# $\hat S^2$ as the quadratic Casimir operator of U(n)

At fixed electron number, the total spin is determined by an operator that carries no spin label: the quadratic Casimir operator of the group $\mathrm U(n)$ of orbital rotations. The proof writes the orbital and the spin Casimir operators in normal order and finds the same two-electron operator in both, with opposite signs.

## 1. Premises and conventions

- **Basis.** There are $n$ orthonormal spatial orbitals $p,q,r,s$, the same for both spin projections $\sigma,\tau\in\{\alpha,\beta\}$. States lie in the Fock space of these $2n$ spin orbitals.
- **Fermions.** With $A=(p,\sigma)$ and so on, $\{a_A,a_B^\dagger\}=\delta_{AB}$ and $\{a_A,a_B\}=\{a_A^\dagger,a_B^\dagger\}=0$.
- **Spin.** Spin is measured in units of $\hbar$. The operators $\hat N$, $\hat S^2$, $\hat S_z$ have eigenvalues $N$, $S(S+1)$, $M$. The rules for adding angular momenta are taken as known.
- **Highest-weight theorem.** A finite-dimensional unitary representation of $\mathrm U(n)$ is a direct sum of irreducible representations (irreps). Each irrep contains one highest-weight vector, up to a factor. Its weight $\lambda_1\ge\dots\ge\lambda_n$ is a sequence of integers that identifies the irrep.

## 2. Two commuting sets of generators

Sum the bilinear $a^\dagger_{p\sigma}a_{q\tau}$ over spin or over orbitals:

$$E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma},\qquad T_{\sigma\tau}=\sum_p a^\dagger_{p\sigma}a_{p\tau}. \tag{1}$$

Both sets have the trace $\sum_pE_{pp}=\sum_\sigma T_{\sigma\sigma}=\hat N$. The $T_{\sigma\tau}$ contain the spin operators:

$$\hat S_+=T_{\alpha\beta},\quad \hat S_-=T_{\beta\alpha},\quad T_{\alpha\alpha}=\tfrac12\hat N+\hat S_z,\quad T_{\beta\beta}=\tfrac12\hat N-\hat S_z. \tag{2}$$

The anticommutation rules give

$$[a_A^\dagger a_B,\,a_C^\dagger a_D]=\delta_{BC}\,a_A^\dagger a_D-\delta_{AD}\,a_C^\dagger a_B .$$

Summing over the appropriate labels,

$$[E_{pq},E_{rs}]=\delta_{qr}E_{ps}-\delta_{ps}E_{rq}, \tag{3}$$

$$[E_{pq},T_{\sigma\tau}]=a^\dagger_{p\sigma}a_{q\tau}-a^\dagger_{p\sigma}a_{q\tau}=0. \tag{4}$$

Equation (3), with $E_{pq}^\dagger=E_{qp}$, is the algebra of the generators of $\mathrm U(n)$. For an anti-Hermitian matrix $\kappa$, the operator $\exp\sum_{pq}\kappa_{pq}E_{pq}$ rotates the orbitals of both spins by the unitary matrix $e^\kappa$. In the same way the $T_{\sigma\tau}$ generate a group $\mathrm U(2)$ acting on spin. By (4), orbital rotations conserve $N$, $S$ and $M$.

Define the quadratic Casimir operator

$$C_2=\sum_{pq}E_{pq}E_{qp}.$$

It commutes with every generator. The product rule and (3) give

$$[C_2,E_{rs}]=\sum_{pq}\Big(E_{pq}[E_{qp},E_{rs}]+[E_{pq},E_{rs}]E_{qp}\Big)$$

$$=\sum_qE_{rq}E_{qs}-\sum_pE_{ps}E_{rp}+\sum_pE_{ps}E_{rp}-\sum_qE_{rq}E_{qs}=0 .$$

Hence $C_2$ is unchanged by orbital rotations and, by Schur's lemma, is a constant on each irrep.

## 3. The operator identity

**Step 1: normal order of two orbital generators.** In $E_{pq}E_{rs}$ insert $a_{q\sigma}a^\dagger_{r\tau}=\delta_{qr}\delta_{\sigma\tau}-a^\dagger_{r\tau}a_{q\sigma}$. Then interchange the two annihilators, which removes the minus sign:

$$E_{pq}E_{rs}=\delta_{qr}E_{ps}+\sum_{\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau}a_{q\sigma}.$$

The second term is the spin-free two-electron operator

$$e_{pq,rs}=E_{pq}E_{rs}-\delta_{qr}E_{ps}=\sum_{\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau}a_{q\sigma}. \tag{5}$$

Interchanging both the creators and the annihilators shows that $e_{pq,rs}=e_{rs,pq}$.

**Step 2: the exchange trace.** Set $r=q$, $s=p$ and sum:

$$X=\sum_{pq}e_{pq,qp}=\sum_{pq}\sum_{\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{q\tau}a_{p\tau}a_{q\sigma}. \tag{6}$$

Each term removes electrons from $(q,\sigma)$ and $(p,\tau)$ and puts them into $(p,\sigma)$ and $(q,\tau)$. The two electrons exchange orbitals and keep their spins. The contraction in (5) contributes $\sum_{pq}E_{pp}=n\hat N$, because $q$ runs freely over $n$ values. Therefore

$$C_2=n\hat N+X. \tag{7}$$

**Step 3: normal order of the spin Casimir operator.** Insert $a_{p\tau}a^\dagger_{q\tau}=\delta_{pq}-a^\dagger_{q\tau}a_{p\tau}$:

$$\sum_{\sigma\tau}T_{\sigma\tau}T_{\tau\sigma}=\sum_{pq}\sum_{\sigma\tau}a^\dagger_{p\sigma}a_{p\tau}a^\dagger_{q\tau}a_{q\sigma}=2\hat N-X. \tag{8}$$

The factor 2 comes from the free sum over $\tau$. The four-operator term already has the order of (6), so no further interchange occurs and its minus sign remains.

**Step 4: the spin Casimir operator in terms of $\hat S^2$.** Write out the four terms with (2), and use $\hat S^2=\hat S_z^2+\tfrac12(\hat S_+\hat S_-+\hat S_-\hat S_+)$:

$$\sum_{\sigma\tau}T_{\sigma\tau}T_{\tau\sigma}=\big(\tfrac12\hat N+\hat S_z\big)^2+\big(\tfrac12\hat N-\hat S_z\big)^2+\hat S_+\hat S_-+\hat S_-\hat S_+=\tfrac12\hat N^2+2\hat S^2. \tag{9}$$

**Step 5: elimination.** Adding (7) and (8) cancels $X$. With (9),

$$\boxed{\;\sum_{pq}E_{pq}E_{qp}=\hat N(n+2)-\tfrac12\hat N^2-2\hat S^2\;} \tag{10}$$

Equating (8) and (9) instead gives $X=2\hat N-\tfrac12\hat N^2-2\hat S^2$, that is,

$$\boxed{\;\hat S^2=-\tfrac14\hat N(\hat N-4)-\tfrac12\sum_{pq}e_{pq,qp}\;} \tag{11}$$

Both identities hold on the whole Fock space. Their derivation used the orthonormal basis common to both spins and the anticommutation rules, and no Hamiltonian. The coefficients in (11) do not depend on $n$.

## 4. Coupling coefficients and density matrices

With real or complex orbitals and $(pq|rs)=\iint\phi_p^*(1)\phi_q(1)\,g(1,2)\,\phi_r^*(2)\phi_s(2)$, where $g$ is the electron repulsion, a spin-free Hamiltonian reads

$$H=\sum_{pq}h_{pq}E_{pq}+\tfrac12\sum_{pqrs}(pq|rs)\,e_{pq,rs}. \tag{12}$$

It is a polynomial in the generators, so it commutes with $C_2$ and $\hat N$, and by (10) with $\hat S^2$.

Let $\Phi_\mu$ be orthonormal $N$-electron functions of spin $S$. The two-electron coupling coefficients $\langle\Phi_\mu|e_{pq,rs}|\Phi_\nu\rangle$ multiply the integrals in the matrix of (12). By (11) they obey the sum rule

$$\sum_{pq}\langle\Phi_\mu|e_{pq,qp}|\Phi_\nu\rangle=\delta_{\mu\nu}\Big[\tfrac12N(4-N)-2S(S+1)\Big]. \tag{13}$$

For a normalised $N$-electron state $\Psi$, define the spin-free two-electron density matrix $\Gamma_{pq,rs}=\langle\Psi|e_{pq,rs}|\Psi\rangle$. Equations (5) and (11) give its two traces:

$$\sum_{pq}\Gamma_{pp,qq}=N(N-1),\qquad \langle\hat S^2\rangle=-\tfrac14N(N-4)-\tfrac12\sum_{pq}\Gamma_{pq,qp}. \tag{14}$$

The direct trace counts ordered electron pairs. The exchange trace gives $\langle\hat S^2\rangle$. If $\Psi$ is a spin eigenfunction, it fixes $S$, because $S(S+1)$ increases strictly for $S\ge0$.

For a mixture of spins with weights $w_S$, the trace fixes the mean $\sum_Sw_SS(S+1)$. If $M$ is definite, every component has $S\ge|M|$, so $\langle\hat S^2\rangle\ge|M|(|M|+1)$. Equality forces all weights with $S>|M|$ to vanish, and the state then has the pure spin $S=|M|$.

## 5. The spin labels a two-column irrep

Let $V(N,S,M)$ be a nonzero joint eigenspace of $\hat N$, $\hat S^2$ and $\hat S_z$. By (4) it carries a representation of $\mathrm U(n)$. We show that it is a single irrep.

**Step 1: the Casimir eigenvalue of an irrep.** A highest-weight vector satisfies

$$E_{pp}|\lambda\rangle=\lambda_p|\lambda\rangle,\qquad E_{pq}|\lambda\rangle=0\quad(p<q).$$

Use (3) to move the raising generators $E_{pq}$, $p<q$, to the right:

$$C_2=\sum_pE_{pp}^2+\sum_{p<q}\big(E_{pp}-E_{qq}+2E_{qp}E_{pq}\big).$$

The last term annihilates $|\lambda\rangle$. In the rest of the pair sum, a given $E_{pp}$ occurs $n-p$ times with a plus sign and $p-1$ times with a minus sign. Thus

$$C_2(\lambda)=\sum_{p=1}^n\lambda_p(\lambda_p+n+1-2p). \tag{15}$$

**Step 2: the Pauli restriction.** The operator $E_{pp}$ is the sum of two commuting occupation numbers, each 0 or 1. Hence $\lambda_p\in\{0,1,2\}$. Since the weight does not increase with $p$, it consists of $d$ twos, $u$ ones and $v$ zeros:

$$\lambda=(2^d,1^u,0^v),\qquad 2d+u=N,\qquad d+u+v=n.$$

The Young diagram with row lengths $\lambda_p$ therefore has at most two columns.

**Step 3: the sum.** The doubly occupied rows contribute

$$\sum_{p=1}^d2(n+3-2p)=2d(n+2-d),$$

and the singly occupied rows contribute

$$\sum_{p=d+1}^{d+u}(n+2-2p)=u(n+1-2d-u).$$

Add these and use $\tfrac12N^2=2d^2+2du+\tfrac12u^2$:

$$C_2(\lambda)=N(n+2)-\tfrac12N^2-\tfrac12u(u+2). \tag{16}$$

**Step 4: comparison.** On $V(N,S,M)$, the value (16) must equal (10). Hence $u(u+2)=4S(S+1)$, whose non-negative root is $u=2S$. Every irrep in the space has

$$d=\tfrac12N-S,\qquad u=2S,\qquad v=n-\tfrac12N-S. \tag{17}$$

The column lengths are $d+u=\tfrac12N+S$ and $d=\tfrac12N-S$. Their sum is $N$ and their difference is $2S$. The conditions $d\ge0$ and $v\ge0$ give $S\le\min(\tfrac12N,\,n-\tfrac12N)$.

**Step 5: multiplicity.** Each copy of the irrep would supply an independent vector with occupations $\lambda$, spin $S$ and projection $M$. In such a vector the closed shells have spin zero, so the $u$ open shells must couple to $S=u/2$. This is the maximum spin of $u$ spins $\tfrac12$, and it occurs once, with one state for each $M$. There is therefore one copy, and $V(N,S,M)$ is irreducible.

**Step 6: dimension.** Every multiplet with spin at least $S$ has one state with $M=S$. The number $D$ of multiplets with spin $S$ is thus the number of determinants with $M=S$ less the number with $M=S+1$. The former have $d+u=n-v$ electrons of spin $\alpha$ and $d$ of spin $\beta$, so

$$D=\binom nv\binom nd-\binom n{v-1}\binom n{d-1},$$

where a binomial with lower index $-1$ is zero. Insert $\binom nd=\frac{n+1-d}{n+1}\binom{n+1}d$ and $\binom n{d-1}=\frac d{n+1}\binom{n+1}d$, and likewise for $v$. Since $(n+1-d)(n+1-v)-dv=(n+1)(u+1)$,

$$D=\frac{2S+1}{n+1}\binom{n+1}{d}\binom{n+1}{v}. \tag{18}$$

This is the Weyl–Paldus formula for the size of the spin-adapted expansion space.

## 6. Reduction to an active space

Suppose that in every determinant of $\Psi$ the same $k$ inactive orbitals are doubly occupied and the same virtual orbitals are empty. The remaining, active orbitals hold $N_A=N-2k$ electrons. Let $X_A$ be the sum (6) restricted to active indices.

Write $t^p_{\sigma\tau}=a^\dagger_{p\sigma}a_{p\tau}$. Equation (5) gives

$$e_{pp,pp}=E_{pp}(E_{pp}-1),\qquad e_{pq,qp}=-\sum_{\sigma\tau}t^p_{\sigma\tau}t^q_{\tau\sigma}\quad(p\ne q).$$

On an empty orbital $t^p_{\sigma\tau}$ gives zero, so virtual orbitals contribute nothing. On a doubly occupied orbital it acts as $\delta_{\sigma\tau}$, so $e_{pq,qp}$ acts as $-E_{qq}$. The terms with inactive indices are:

- diagonal inactive terms, $2k$;
- ordered pairs of different inactive orbitals, $-2k(k-1)$;
- inactive–active pairs in both orders, $-2kN_A$.

Together,

$$X\Psi=\big[X_A+2k(2-k-N_A)\big]\Psi. \tag{19}$$

The number term in (11) splits as

$$-\tfrac14N(N-4)=-\tfrac14N_A(N_A-4)+k(2-k-N_A).$$

The terms in $k$ cancel in (11), leaving

$$\hat S^2\Psi=\Big[-\tfrac14N_A(N_A-4)-\tfrac12X_A\Big]\Psi. \tag{20}$$

The active block of the density matrix thus suffices to find the spin.

## 7. Illustration: a CAS(2,2) model of CH₂

**Model.** Take the eight electrons of CH₂ in an assumed $C_{2v}$ frame lying in the $yz$ plane. Assume $k$ = 3 inactive orbitals and a complete active space (CAS) of two electrons in two real orbitals: orbital 1 of symmetry $a_1$ and orbital 2 of symmetry $b_1$. Reflection in the molecular plane changes the sign of orbital 2 and leaves orbital 1 unchanged, so integrals with an odd number of indices 2 vanish.

The mean field of the inactive electrons is absorbed in $h$. Their constant energy is dropped, and $h_{11}=0$ sets the energy zero. The remaining integrals are assumed model parameters:

- $\Delta=h_{22}$ = 2 eV;
- $J_0=(11|11)=(22|22)$ = 12 eV;
- $J=(11|22)$ = 10 eV;
- $K=(12|21)=(12|12)$ = 1 eV.

**Operators.** For $M=0$ use the determinants $|xy\rangle=a^\dagger_{x\alpha}a^\dagger_{y\beta}|\text{core}\rangle$ with $x,y\in\{1,2\}$. For active indices, (5) gives

$$e_{pq,rs}|xy\rangle=\delta_{qx}\delta_{sy}|pr\rangle+\delta_{sx}\delta_{qy}|rp\rangle. \tag{21}$$

Hence $X_A|xy\rangle=2|yx\rangle$, and (20) becomes $\hat S^2|xy\rangle=|xy\rangle-|yx\rangle$. The ladder operators confirm this. At $M=0$, $\hat S^2=\hat S_-\hat S_+$, and

$$\hat S_-\hat S_+|xy\rangle=\hat S_-a^\dagger_{x\alpha}a^\dagger_{y\alpha}|\text{core}\rangle=|xy\rangle-|yx\rangle .$$

Symmetric combinations are singlets and the antisymmetric one is the triplet. For the active orbital group $\mathrm U(2)$, equations (16)–(18) give

- singlet: $\lambda=(2,0)$, two columns of length 1, $C_2=6$, $D=3$;
- triplet: $\lambda=(1,1)$, one column of length 2, $C_2=2$, $D=1$.

**States.** In the order $|11\rangle,|12\rangle,|21\rangle,|22\rangle$, equations (12) and (21) give

$$H=\begin{pmatrix}J_0&0&0&K\\0&\Delta+J&K&0\\0&K&\Delta+J&0\\K&0&0&2\Delta+J_0\end{pmatrix}.$$

The open-shell block has the eigenvectors $(|12\rangle\mp|21\rangle)/\sqrt2$ with energies $\Delta+J\mp K$. The upper sign is ${}^3B_1$ and the lower sign is ${}^1B_1$. The closed-shell block has

$$|1\,{}^1A_1\rangle=\cos\theta\,|11\rangle-\sin\theta\,|22\rangle,\qquad |2\,{}^1A_1\rangle=\sin\theta\,|11\rangle+\cos\theta\,|22\rangle,$$

with $\tan2\theta=K/\Delta$ and energies $J_0+\Delta\mp\sqrt{\Delta^2+K^2}$. The assumed integrals give $\theta$ = 0.232 rad.

**Exchange traces.** By (21), the state $1\,{}^1A_1$ has $\Gamma_{11,11}=2\cos^2\theta$, $\Gamma_{22,22}=2\sin^2\theta$ and $\Gamma_{12,21}=0$. In $2\,{}^1A_1$ the first two values are interchanged. The open-shell states have $\Gamma_{12,21}=\Gamma_{21,12}=\mp1$. The three density columns below add up to $\langle X_A\rangle$. Then $C_2=4+\langle X_A\rangle$ by (7), and $S(S+1)=1-\tfrac12\langle X_A\rangle$ by (20).

| State | Energy / eV | $\Gamma_{11,11}$ | $\Gamma_{22,22}$ | $\Gamma_{12,21}+\Gamma_{21,12}$ | $\langle X_A\rangle$ | $C_2$ | $S(S+1)$ |
|---|---|---|---|---|---|---|---|
| ${}^3B_1$ | 11.00 | 0 | 0 | −2 | −2 | 2 | 2 |
| $1\,{}^1A_1$ | 11.76 | 1.894 | 0.106 | 0 | 2 | 6 | 0 |
| ${}^1B_1$ | 13.00 | 0 | 0 | 2 | 2 | 6 | 0 |
| $2\,{}^1A_1$ | 16.24 | 0.106 | 1.894 | 0 | 2 | 6 | 0 |

For all eight electrons, (19) adds -18 to each active trace. The full trace is -16 for the singlets and -20 for the triplet, and (14) with $N=8$ again gives $S(S+1)=0$ and $2$.

In this model the lowest singlet lies 0.764 eV above the triplet. The gap and the angle $\theta$ depend on the assumed integrals, whereas the exchange traces do not. The three singlets distribute the trace differently over the elements of $\Gamma$, but they belong to the one irrep $(2,0)$ and share $\langle X_A\rangle=2$. The triplet belongs to $(1,1)$ and has $\langle X_A\rangle=-2$.

Diagonalising $H$ gives the four energies plotted against $\Delta$, at fixed $J_0$ = 12 eV, $J$ = 10 eV and $K$ = 1 eV; along each curve the exchange trace stays constant. The triplet and $1\,{}^1A_1$, which belong to different irreps and are not coupled by $H$, cross at $\Delta=\sqrt{(J_0-J+K)^2-K^2}$ = 2.83 eV. Beyond this point the singlet is the ground state, so the ground-state value of $\langle X_A\rangle$ jumps from $-2$ to $2$.

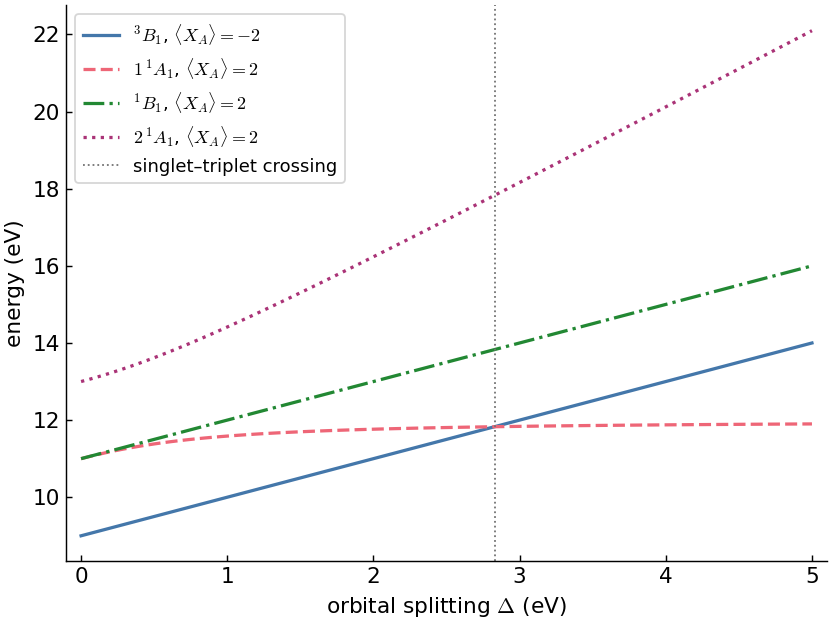

